Mobile charge and the weight ceiling of a cryogenic floating-gate cell

The ceiling

Take a model silicon floating-gate cell at 4.2 K. Its weight is the drain current at fixed gate voltage and fixed small drain voltage. The mobility is constant, so the weight is proportional to the mobile electron density per area, N. Energies E and the Fermi energy ζ are measured from the band edge at the silicon surface, and q is the positive elementary charge. The density of mobile states per area and energy, spin included, is

g(E) = g₀ exp(E/W) for E < 0, and g(E) = g₀ for E ≥ 0, with W = 3 meV.

The density N is the integral of g(E)/(1 + exp[(E − ζ)/kT]) over E. Two limits follow for ζ far below the edge.

For kT > W, the occupation at the energies that dominate the integral is exp[(ζ − E)/kT]. The band contributes g₀kT exp(ζ/kT) and the tail contributes g₀kTW/(kT − W) exp(ζ/kT). Their sum is

N = g₀ (kT)²/(kT − W) exp(ζ/kT).

For kT < W, the electrons sit mainly near ζ, inside the tail. Continue the exponential past the edge and substitute E = ζ + kTx. The remaining integral of exp(kTx/W)/(1 + exp x) over all x equals π/sin(πkT/W), so

N = A exp(ζ/W), A = g₀ πkT/sin(πkT/W).

Temperature enters the prefactor and leaves the exponent alone. If a change ΔV of gate voltage moves ζ by qΔV/n, with a constant ideality factor n, the subthreshold swing is nkT ln(10)/q in the first limit and nW ln(10)/q in the second. In the second limit a threshold shift D multiplies the weight by exp[qD/(nW)].

Where the assumption enters

The step from gate voltage to ζ takes n as constant. This assumes that the mobile electrons contribute no charge to the electrostatics of the cell. The charge balance shows what that leaves out.

Let the cell be a laterally uniform stack: control gate, upper dielectric of capacitance per area C₂, floating gate, lower dielectric of capacitance per area C₁, silicon. Let σ be the stored charge per area on the floating gate and −Q the charge per area in the silicon. Neutrality puts Q − σ on the control gate. The lower dielectric then drops Q/C₁ and the upper one (Q − σ)/C₂. With surface potential ψ and a constant V₀ for the work functions,

V_G = V₀ + ψ + Q/C − σ/C₂, 1/C = 1/C₁ + 1/C₂.

At fixed N, adding Δσ lowers the required gate voltage by D = Δσ/C₂. This D is the threshold shift, counted positive when the threshold falls.

The silicon charge has a depletion part and a mobile part. Let the depletion part be linear in ψ with slope C_d, so that ΔQ = C_d Δψ + qΔN. At fixed V_G,

D = nΔψ + qΔN/C, n = 1 + C_d/C.

Dropping qΔN/C gives Δψ = D/n and hence the ceiling. That term is the subject of the correction.

The first correction

Let the density rise from N₁ to rN₁. The tail law gives qΔψ = Δζ = W ln r. Multiply the charge balance by q/(nW) and define

x = qD/(nW), N* = nWC/q², β = N₁/N*.

The result is

ln r + β(r − 1) = x.

At β = 0 this returns r = exp(x). To first order in β, r in the small term may be replaced by exp(x):

ln r ≈ qD/(nW) − (N₁/N*) {exp[qD/(nW)] − 1}.

The second term is the first correction. Its sign follows without the expansion. For D > 0 the left side of the full equation increases with r and vanishes at r = 1, so r > 1. Then β(r − 1) > 0, and r lies below exp(x). The exact loss in ln r is β(r − 1), which is therefore smaller than the first-order loss β[exp(x) − 1]. Together,

exp{x − β[exp(x) − 1]} < r < exp(x).

The ceiling survives as an upper bound, and the first-order result is a lower bound.

The full equation also has a closed solution. Adding ln β + β to both sides gives ln(βr) + βr = x + β + ln β, so

r = (1/β) L(β exp(x + β)),

where L is the Lambert function, defined on positive arguments by L(u) exp[L(u)] = u.

The local swing S follows from dV_G = n dψ + q dN/C and q dψ = W dN/N:

S = (nW ln(10)/q)(1 + N/N*).

The density N* thus marks the point where mobile charge has doubled the saturated swing.

Size at 4.2 K

Here kT = 0.362 meV, which is 0.121 of W, so the tail limit applies. The model cell has these assumed parameters: n = 1.3, dielectrics of 8 nm below and 12 nm above the floating gate, relative permittivity 3.9 in both, and a starting density N₁ = 10⁸ cm⁻². An assumed square gate of side 0.01 mm then holds 100 mobile electrons on average, and N is treated as a continuous mean density.

These values give C = 0.00173 F/m², N* = 4.20 × 10⁹ cm⁻² and β = 0.0238. The saturated swing without mobile charge is 8.98 mV per decade. At N₁ the added term raises it to 9.19 mV per decade.

For a threshold shift of 8 mV, x = 2.05 and the ceiling is a weight ratio of 7.78. The first correction to ln r is −0.161, which lowers the ratio to 6.62. The full equation gives 6.78, a reduction of 12.8 % from the ceiling. Three shifts from the same starting density compare as follows:

D = 4 mV: ceiling 2.79, first order 2.67, full equation 2.68.
D = 8 mV: ceiling 7.78, first order 6.62, full equation 6.78.
D = 12 mV: ceiling 21.7, first order 13.3, full equation 15.4.

The correction grows with the final density, because the electrons added by the shift are the ones that load the gate. To keep the loss in ln r below a chosen ε, it suffices that β[exp(x) − 1] ≤ ε, or

D ≤ (nW/q) ln(1 + εN*/N₁).

With ε = 0.1 the model cell allows D up to 6.43 mV. A lower starting density widens this range logarithmically.

The weight ratio r is plotted on a logarithmic scale against the threshold shift D, with N₁ = 10⁸ cm⁻², n = 1.3, W = 3 meV and C = 0.00173 F/m² held fixed. The three curves nearly coincide at small D and then separate, with the full equation between the ceiling and the first-order result. The first-order curve turns over at D = 14.6 mV, while the full equation keeps rising.

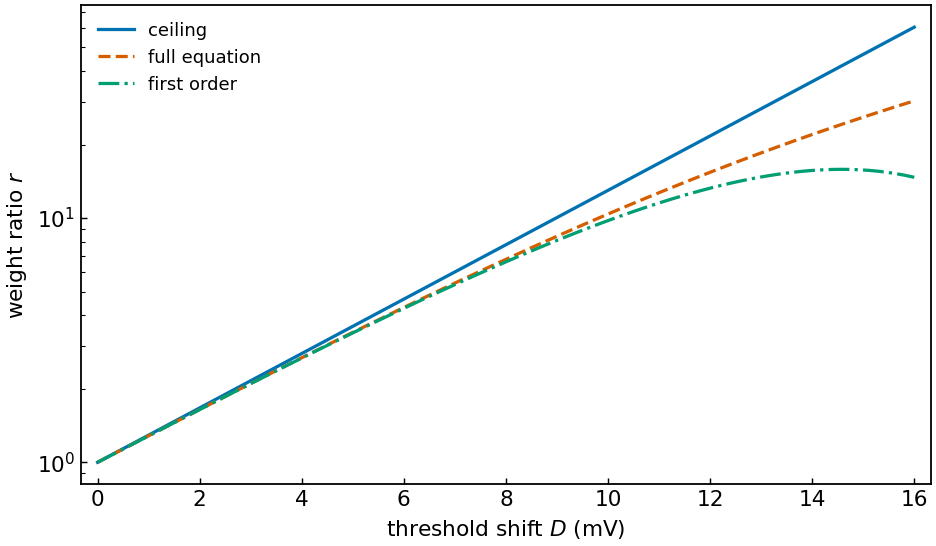

One replacement remains to be checked: the exponential tail was continued past the band edge. The excess this adds to N is less than g₀ exp(ζ/kT)(kT)²/(W − kT), since the Fermi occupation is smaller than exp[(ζ − E)/kT]. Relative to N this bound increases with ζ when kT < W, so the highest density is the critical one. With an assumed g₀ = 10¹⁴ cm⁻² eV⁻¹, the ceiling density for D = 12 mV places ζ 14.9 meV below the edge. The bound on the relative excess is then 3.4 × 10⁻¹⁸. In this model the departure from the ceiling comes from the mobile charge, while the states above the edge leave the printed ratios unchanged.